Dielectric constant from the direct correlation function

Under the premises stated below, the static dielectric constant ε of a fluid of rigid, nonpolarizable polar molecules whose dipole lies along a rotation axis is determined by two numbers. The first is the dipolar strength

y = βρμ²/(9ε₀),   (1)

where ρ is the number density, μ the molecular dipole moment, β = 1/(k_B T) the inverse thermal energy and ε₀ the vacuum permittivity; SI units are used. The second is ρ times the volume integral of one angular projection of the direct correlation function. We derive the relation by calculating the polarization induced by a weak field of long wavelength and expressing it through the macroscopic electric field.

1. Model and conventions

A molecule has a centre x and an orientation ω, and the label 1 stands for (x₁, ω₁). Angle brackets denote an average over orientations with uniform weight, normalized so that ⟨1⟩ = 1; subscripts show which molecules are averaged. The symbol ∫d1 means ∫d³x₁⟨…⟩₁. With this convention the one-body density n(1) of a uniform isotropic fluid equals ρ. The separation of two molecules is written x₁ − x₂ = rs, with distance r and unit vector s, and a wave vector is written ke, with magnitude k and unit vector e.

The unit vector along the dipole is u. Its average vanishes, and the average of u_a u_b is an isotropic tensor of unit trace, so that

⟨u_a u_b⟩ = δ_ab/3.   (2)

Three premises define the system; two more are stated where they are needed.

(i) The molecules are identical, classical, rigid and nonpolarizable. The electric field of each is that of a point dipole μu at its centre. The pair energy is the sum of a short-ranged part, which includes a repulsive core, and the dipolar energy

w_dd(1,2) = −μ² u₁·Q(s)u₂/(4πε₀r³),   Q(s) = 3ss − I.   (3)

Here I is the unit tensor and ss is the projector on s. The tensor Q has eigenvalues 2, −1, −1, so tr Q = 0 and tr Q² = 6.

(ii) The dipole lies along a rotation axis of order two or higher: turning one molecule about u through 2π/m, for some integer m ≥ 2, leaves its interactions unchanged. Linear molecules are included.

(iii) The fluid is unbounded and, without an applied field, uniform and isotropic. The response is taken to first order in the field. The limit k → 0 is taken after the limit of infinite volume, so that no sample surface enters.

2. Linear response of the density

In classical density functional theory the equilibrium density in an external potential v(1) minimizes the grand potential functional

Ω[n] = k_B T ∫d1 n(1){ln[n(1)Λ] − 1} + F_ex[n] + ∫d1 n(1)[v(1) − ζ].   (4)

The constant Λ has the dimension of a volume, ζ is the chemical potential, and the excess free energy F_ex contains the effect of the interactions. Setting the first functional derivative to zero gives

ln[n(1)Λ] + β δF_ex/δn(1) = β[ζ − v(1)].   (5)

The direct correlation function is defined by the second derivative, evaluated in the uniform fluid:

c(1,2) = −β δ²F_ex/δn(1)δn(2).   (6)

It is symmetric under exchange of 1 and 2. By premise (iii) it is unchanged when the pair is translated or rotated as a whole.

Put n = ρ + δn in Eq. (5), hold ζ and T fixed, and subtract the equation for v = 0. To first order the logarithm changes by δn/ρ, and the change of the second term follows from Eq. (6):

δn(1)/ρ − ∫d2 c(1,2) δn(2) = −βv(1).   (7)

Let an applied field of amplitude E₀ couple to the dipoles through v(1) = −μ u₁·E₀ exp(ik e·x₁), with the real part understood. The component of E₀ along e is the electrostatic field of a fixed external charge wave. The component perpendicular to e is a probe defined by this coupling, which is admissible because Eq. (4) does not require the applied field to be curl-free.

By translational invariance the response has the same wave vector, δn(1) = ρφ(ω₁) exp(ik e·x₁). We define the Fourier transform over the separation by

ĉ(ke, ω₁, ω₂) = ∫d³r exp(−ikr e·s) c(1,2).   (8)

Equation (7) then becomes an equation in the orientations alone:

φ(ω₁) − ρ⟨ĉ(ke, ω₁, ω₂) φ(ω₂)⟩₂ = βμ u₁·E₀.   (9)

The polarization is the dipole moment per unit volume. Its amplitude is

P = ρμ⟨uφ⟩.   (10)

The problem is thus to solve Eq. (9) as k → 0, for which we need the limit of its kernel.

3. Angular projections and the dipolar tail

Introduce the two rotational invariants

Φ¹¹⁰ = u₁·u₂,   Φ¹¹²(s) = u₁·Q(s)u₂ = 3(u₁·s)(u₂·s) − u₁·u₂.   (11)

The three superscripts give the spherical-harmonic rank in u₁, in u₂ and in s. The normalization in Eq. (11) fixes the numerical coefficients in all that follows. For symmetric tensors X and Y, Eq. (2) applied to each molecule gives ⟨(u₁·Xu₂)(u₁·Yu₂)⟩₁₂ = tr(XY)/9. With tr I = 3, tr Q = 0 and tr Q² = 6,

⟨(Φ¹¹⁰)²⟩₁₂ = 1/3,   ⟨Φ¹¹⁰Φ¹¹²⟩₁₂ = 0,   ⟨(Φ¹¹²)²⟩₁₂ = 2/3.   (12)

The coefficients of the two invariants in c are therefore

c¹¹⁰(r) = 3⟨cΦ¹¹⁰⟩₁₂,   c¹¹²(r) = (3/2)⟨cΦ¹¹²(s)⟩₁₂.   (13)

By isotropy they do not depend on s. The function c may contain any number of other invariants; none is discarded. In Fourier space we define ĉ¹¹⁰(k) and ĉ¹¹²(k) by Eq. (13) with ĉ in place of c and e in place of s.

To connect the two sets of coefficients, consider the tensor 9⟨c u₁u₂⟩₁₂. Its symmetric part is invariant under rotations about s, and by Eq. (13) it equals c¹¹⁰(r)I + c¹¹²(r)Q(s). Its antisymmetric part contributes to neither projection. The Rayleigh expansion of a plane wave in spherical Bessel functions j_l and Legendre polynomials P_l is

exp(−ikr e·s) = Σ_l (2l + 1)(−i)^l j_l(kr) P_l(e·s).

The tensor I is of rank 0 in s, and the components of Q(s) are spherical harmonics of rank 2. Integration over the directions of s therefore selects l = 0 and l = 2:

∫d²s exp(−ikr e·s) = 4π j₀(kr),
∫d²s exp(−ikr e·s) Q(s) = −4π j₂(kr) Q(e).   (14)

The minus sign is the factor (−i)². It follows that

ĉ¹¹⁰(k) = 4π ∫₀^∞ dr r² j₀(kr) c¹¹⁰(r),
ĉ¹¹²(k) = −4π ∫₀^∞ dr r² j₂(kr) c¹¹²(r).   (15)

The behaviour of c at large distance is our fourth premise.

(iv) The direct correlation function approaches −βw_dd at large r, in the following sense. For a fixed length σ > 0 write

c = c_sr + c_dd,   c_dd = βμ² Φ¹¹²(s)/(4πε₀r³) for r > σ,   (16)

with c_dd = 0 for r < σ. Then the remainder c_sr is bounded in magnitude, for all orientations, by a function of r that has a finite volume integral.

The transform of the tail is evaluated by integrating over directions first. Using Eq. (14), the substitution z = kr and the identity d[j₁(z)/z]/dz = −j₂(z)/z, we find

ĉ_dd = −(βμ²/ε₀) Φ¹¹²(e) ∫_{kσ}^∞ dz j₂(z)/z = −(βμ²/ε₀) [j₁(kσ)/(kσ)] Φ¹¹²(e).   (17)

Since j₁(z)/z → 1/3 as z → 0, and βρμ²/ε₀ = 9y, the product ρĉ_dd tends to −3yΦ¹¹²(e). This limit is independent of σ but depends on the direction e along which k = 0 is approached.

For the remainder, the bound in premise (iv) allows the limit to be taken under the integral, by dominated convergence. Its contribution to ĉ¹¹²(k) vanishes at k = 0 because j₂(0) = 0. Writing the argument 0 for the limit k → 0, we have

ρĉ¹¹²(0) = −3y.   (18)

This coefficient is fixed by the dipole moment, density and temperature, whatever the short-ranged forces. The tail makes no contribution to c¹¹⁰, by the orthogonality in Eq. (12). Hence ĉ¹¹⁰(0) = 4π∫₀^∞ dr r² c¹¹⁰(r) is a convergent integral over c_sr, and it does not depend on the choice of σ.

The complete kernel has the limit

ρĉ(ke, ω₁, ω₂) → ρC(ω₁, ω₂) − 3yΦ¹¹²(e),   C(ω₁, ω₂) = ∫d³r c_sr(1,2).   (19)

The convergence is uniform in the orientations, because the bound on c_sr does not depend on them.

4. Decoupling of the rank-1 block

Let L be the operator that acts on φ on the left of Eq. (9), with the limiting kernel (19). We call the three-dimensional space of functions u·p, with p a constant vector, the rank-1 block. Its orthogonal complement consists of the functions with ⟨uφ⟩ = 0, which carry no polarization. The source in Eq. (9) lies in the rank-1 block. We now show that L does not mix this block with its complement.

Consider the vector

a(ω₁) = ⟨C(ω₁, ω₂) u₂⟩₂.

The integration over the separation has removed all reference to s, so C is unchanged when both orientations are rotated together. The average over ω₂ is also invariant under rotation. Rotating molecule 1 therefore rotates a in the same way, which means that a is a vector fixed in the molecule.

Now turn molecule 1 through 2π/m about u₁. By premise (ii) the function C does not change, so a does not change. A vector that is left unchanged by such a rotation has no component perpendicular to the axis. Thus a = λu₁, with a constant λ. Taking the scalar product with u₁ and averaging gives λ = ⟨C u₁·u₂⟩₁₂, which is ĉ¹¹⁰(0)/3 by Eq. (13). We have shown that

⟨C(ω₁, ω₂) u₂·p⟩₂ = (1/3) ĉ¹¹⁰(0) u₁·p.   (20)

The dipolar part of the kernel acts, by Eq. (2), as

⟨Φ¹¹²(e) u₂·p⟩₂ = (1/3) u₁·Q(e)p.

Both parts map the rank-1 block into itself. The limiting kernel is real and symmetric in ω₁ and ω₂, so L also maps the complement into itself: if φ is orthogonal to every u·p, then ⟨(u·p)Lφ⟩ = ⟨φL(u·p)⟩ = 0.

Define the dimensionless number

A = 1 − ρĉ¹¹⁰(0)/3.   (21)

The action of L within the block is then

L(u·p) = u·Mp,   M = AI − (1/3)ρĉ¹¹²(0)Q(e) = AI + yQ(e),   (22)

where Eq. (18) was used in the last step. Separating the projectors along and across e gives

M = (A + 2y) ee + (A − y)(I − ee).   (23)

The matrix M has one longitudinal eigenvalue, A + 2y, and a doubly degenerate transverse eigenvalue, A − y.

The last premise concerns the complement.

(v) For functions with ⟨uφ⟩ = 0, the quadratic form ⟨φ*Lφ⟩ is at least a fixed positive multiple of ⟨|φ|²⟩.

Suppose also that A > y; Section 7 shows that this inequality and premise (v) express the stability of the fluid against small perturbations of long wavelength. Then L has a bounded inverse. Because the kernel converges uniformly, the solution of Eq. (9) tends to the solution of Lφ = βμ u·E₀ as k → 0. That solution has no part in the complement, where the source vanishes. It is φ = u·p with Mp = βμE₀.

Equations (2) and (10) give P = ρμp/3. Multiplying Mp = βμE₀ by ρμ/3 and using βρμ²/3 = 3yε₀, we obtain

MP = 3yε₀E₀.   (24)

This is the response to the applied field. By Eq. (23) it is different for longitudinal and transverse fields.

5. The dielectric constant

The dielectric constant is defined by P = ε₀(ε − 1)E in the limit k → 0, where the macroscopic field E is the sum of the applied field and the field E_P produced by the polarization. The latter is the electrostatic field of the bound charge density −∇·P. Being curl-free, it is parallel to e, and Gauss's law reads ikε₀ e·E_P = −ik e·P. Therefore

E = E₀ − e(e·P)/ε₀.   (25)

Write out Eq. (24) with M = AI + y(3ee − I):

AP + 3y e(e·P) − yP = 3yε₀E₀.

By Eq. (25) the right side is 3yε₀E + 3y e(e·P). The terms that contain e cancel, leaving

AP = 3yε₀[E + P/(3ε₀)].   (26)

Noninteracting dipoles have c = 0 and M = I, so that their susceptibility is 3y. Equation (26) says that the interacting fluid responds to the Lorentz field E + P/(3ε₀) with this susceptibility divided by A. The Lorentz term has come from the dipolar tail of c, and the factor 1/A from the short-ranged remainder.

Collecting the terms in P gives (A − y)P = 3yε₀E. The polarization is parallel to E, with a coefficient that does not depend on e. The dielectric constant is thus a scalar:

ε − 1 = 3y/(A − y),   or   ε = (A + 2y)/(A − y).   (27)

It is the ratio of the longitudinal to the transverse eigenvalue of M. The first form gives (ε − 1)/3 = y/(A − y) and (ε + 2)/3 = A/(A − y), and division yields the result

(ε − 1)/(ε + 2) = y/A = y/[1 − ρĉ¹¹⁰(0)/3].   (28)

It holds under premises (i) to (v) with A > y. Solved for the direct correlation function, it reads

A = y(ε + 2)/(ε − 1),   ρĉ¹¹⁰(0) = 3[1 − y(ε + 2)/(ε − 1)].   (29)

The value in Eq. (18) is the one required for a single dielectric constant to exist. To see this, leave ĉ¹¹²(0) unspecified and call the eigenvalues of M in Eq. (22) m_L and m_T; their difference is m_L − m_T = −ρĉ¹¹²(0). For a transverse field E = E₀, and Eq. (24) gives ε − 1 = 3y/m_T. For a longitudinal field E = E₀ − P/ε₀, and it gives ε − 1 = 3y/(m_L − 3y). The two expressions agree when m_L − m_T = 3y, which is Eq. (18).

6. Dipolar fluctuations and the Kirkwood factor

The total correlation function h(1,2), which is the pair distribution function minus one, is related to c by the Ornstein–Zernike equation

h(1,2) = c(1,2) + ρ∫d3 c(1,3) h(3,2).   (30)

After Fourier transformation this states that 1 + ρĥ is the inverse of 1 − ρĉ, both being operators on functions of orientation. As k → 0 the second operator becomes L, which is block diagonal. Its inverse is then block diagonal too, and on the rank-1 block it is represented by M⁻¹. Defining the projections of ĥ in the same way as those of ĉ, we have

I + (ρ/3)[ĥ¹¹⁰(0)I + ĥ¹¹²(0)Q(e)] = M⁻¹.

Denote the longitudinal and transverse eigenvalues of this matrix by S_L and S_T. Equation (27) gives A − y = 3y/(ε − 1) and A + 2y = 3yε/(ε − 1), so that

S_L = 1 + (ρ/3)[ĥ¹¹⁰(0) + 2ĥ¹¹²(0)] = 1/(A + 2y) = (ε − 1)/(3yε),
S_T = 1 + (ρ/3)[ĥ¹¹⁰(0) − ĥ¹¹²(0)] = 1/(A − y) = (ε − 1)/(3y).   (31)

These numbers measure the fluctuations of the polarization. For a unit vector b, take the sum of (b·u_j) exp(−ik e·x_j) over the molecules j. Its thermal mean square modulus per molecule consists of the self term 1/3 and the pair term ρ⟨(b·u₁)ĥ(b·u₂)⟩₁₂, which together tend to b·M⁻¹b/3. Thus S_L and S_T are the longitudinal and transverse mean squares relative to those of uncorrelated dipoles, and their ratio is S_T/S_L = ε.

The Kirkwood factor is defined by g_K = 1 + ρĥ¹¹⁰(0)/3. The combination S_L + 2S_T eliminates ĥ¹¹²(0) from Eq. (31), and gives

g_K = (S_L + 2S_T)/3 = (ε − 1)(2ε + 1)/(9yε).   (32)

This is Kirkwood's formula, which is therefore equivalent to Eq. (28) under the same premises. The difference of the two eigenvalues gives the other projection:

ρĥ¹¹²(0) = S_L − S_T = −(ε − 1)²/(3yε).   (33)

7. The ferroelectric instability

To interpret the pole of Eq. (27), expand the functional (4) about the uniform state at v = 0. The first-order term vanishes by Eq. (5), and the second-order term is

βΔΩ = (1/2)∫d1 δn(1)²/ρ − (1/2)∫d1∫d2 c(1,2) δn(1) δn(2).   (34)

Insert a polarization wave δn = ρ(u·p) cos(k e·x) with real p. The spatial average of the squared cosine is 1/2, and the orientational average supplies a factor 1/3 by Eq. (2). As k → 0 the change per volume V is therefore

βΔΩ/V = (ρ/4)⟨(u·p)L(u·p)⟩ = (ρ/4)(p·Mp)/3.

The amplitude of the polarization is P = ρμp/3. Eliminating p and using Eqs. (1) and (23), we find

ΔΩ/V = (1/4)P·MP/(3yε₀) = (1/4)(A − y)|P|²/(3yε₀) + (e·P)²/(4ε₀).   (35)

The last term is the spatial average of the electrostatic energy density ε₀|E_P|²/2 of the bound charges. It vanishes for a transverse wave. Adding to δn a part from the complement produces no cross term, because L is block diagonal, and raises ΔΩ by premise (v).

For A > y, every perturbation of sufficiently long wavelength thus raises the grand potential to second order in its amplitude, and Eq. (27) gives a finite ε greater than 1. For A < y, a transverse wave of sufficiently long wavelength lowers it. The isotropic fluid is then unstable against a spontaneous polarization that carries no bound charge and is uniform over arbitrarily large distances. This is the ferroelectric instability, and its threshold is

1 − ρĉ¹¹⁰(0)/3 = y,   that is,   ρĉ¹¹⁰(0) = 3(1 − y).   (36)

As A decreases to y, the right side of Eq. (28) rises to 1 and ε diverges as 3y/(A − y). By Eqs. (31) and (32), S_T and g_K diverge with it. The longitudinal eigenvalue of M tends to 3y, so S_L tends to the finite value 1/(3y): the field of the bound charges keeps longitudinal waves stable at the threshold.

The relative distance from the threshold and the sensitivity of ε to A, at fixed y, follow from Eq. (27):

(A − y)/A = 3/(ε + 2),   ∂ln ε/∂ln A = −(ε − 1)(ε + 2)/(3ε).   (37)

Two special cases show the different roles of c and h. If ĉ¹¹⁰(0) = 0, then A = 1 and Eq. (28) becomes the Debye equation (ε − 1)/(ε + 2) = y, with the instability at y = 1. If instead ĥ¹¹⁰(0) = 0, then g_K = 1 and Eq. (32) becomes the Onsager equation (ε − 1)(2ε + 1)/(9ε) = y. In that case S_L + 2S_T = 3 with S_L positive, so S_T < 3/2 and A − y > 2/3. The threshold is then not reached at any finite y.

8. Numerical illustration: a model of water

Take as given ε = 78, μ = 2.35 D, T = 298 K and a molecular mass of 18 amu. We represent water by a model fluid that obeys premises (i) to (v), with an assumed twofold axis along the dipole and an assumed mass density of 1000 kg/m³. The values that follow belong to this model.

The number density is ρ = 33.46 nm⁻³ and the dipole moment in SI units is 7.839 × 10⁻³⁰ C m. Equations (1) and (18) give

y = 6.270,   ρĉ¹¹²(0) = −18.81.

From Eq. (29), the given dielectric constant implies

A = 6.515,   ρĉ¹¹⁰(0) = −16.54,   ĉ¹¹⁰(0) = −0.494 nm³.

The eigenvalues of M are A + 2y = 19.1 and A − y = 0.244. Their reciprocals are S_L = 0.0525 and S_T = 4.09, so longitudinal fluctuations are weaker, and transverse fluctuations stronger, than those of uncorrelated dipoles. Equations (32) and (33) give g_K = 2.75 and ρĥ¹¹²(0) = −4.04. The projection ρĥ¹¹⁰(0) = 3(g_K − 1) = 5.24 is positive, although ρĉ¹¹⁰(0) is negative.

Since y > 1, a fluid with ĉ¹¹⁰(0) = 0 would be unstable at this density and temperature. By Eq. (36), stability requires ρĉ¹¹⁰(0) to lie below −15.81. The implied value, −16.54, meets this condition. According to Eq. (37), the logarithmic sensitivity of ε to A is −26.3, and a decrease of A by 3.75 % at fixed y would bring the model to the ferroelectric instability.

Toward the instability ε, S_T and g_K all grow as 1/(A − y), while S_L levels off at 1/(3y) = 0.0532, so the divergence of ε = S_T/S_L comes from the transverse fluctuations alone. The curves show Eqs. (27), (31) and (32) as A is varied at fixed y = 6.270. The water model, marked at A − y = 0.244, lies where S_L has almost reached its limit.

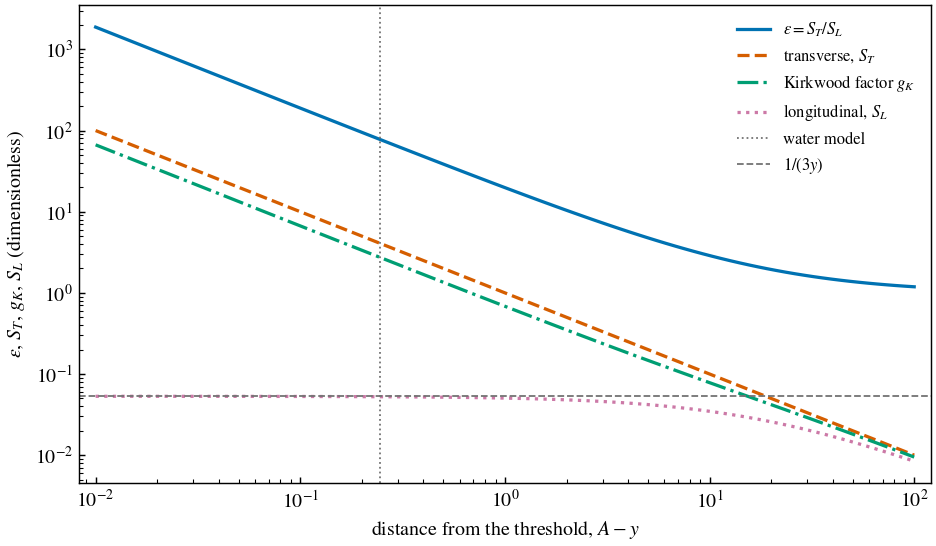

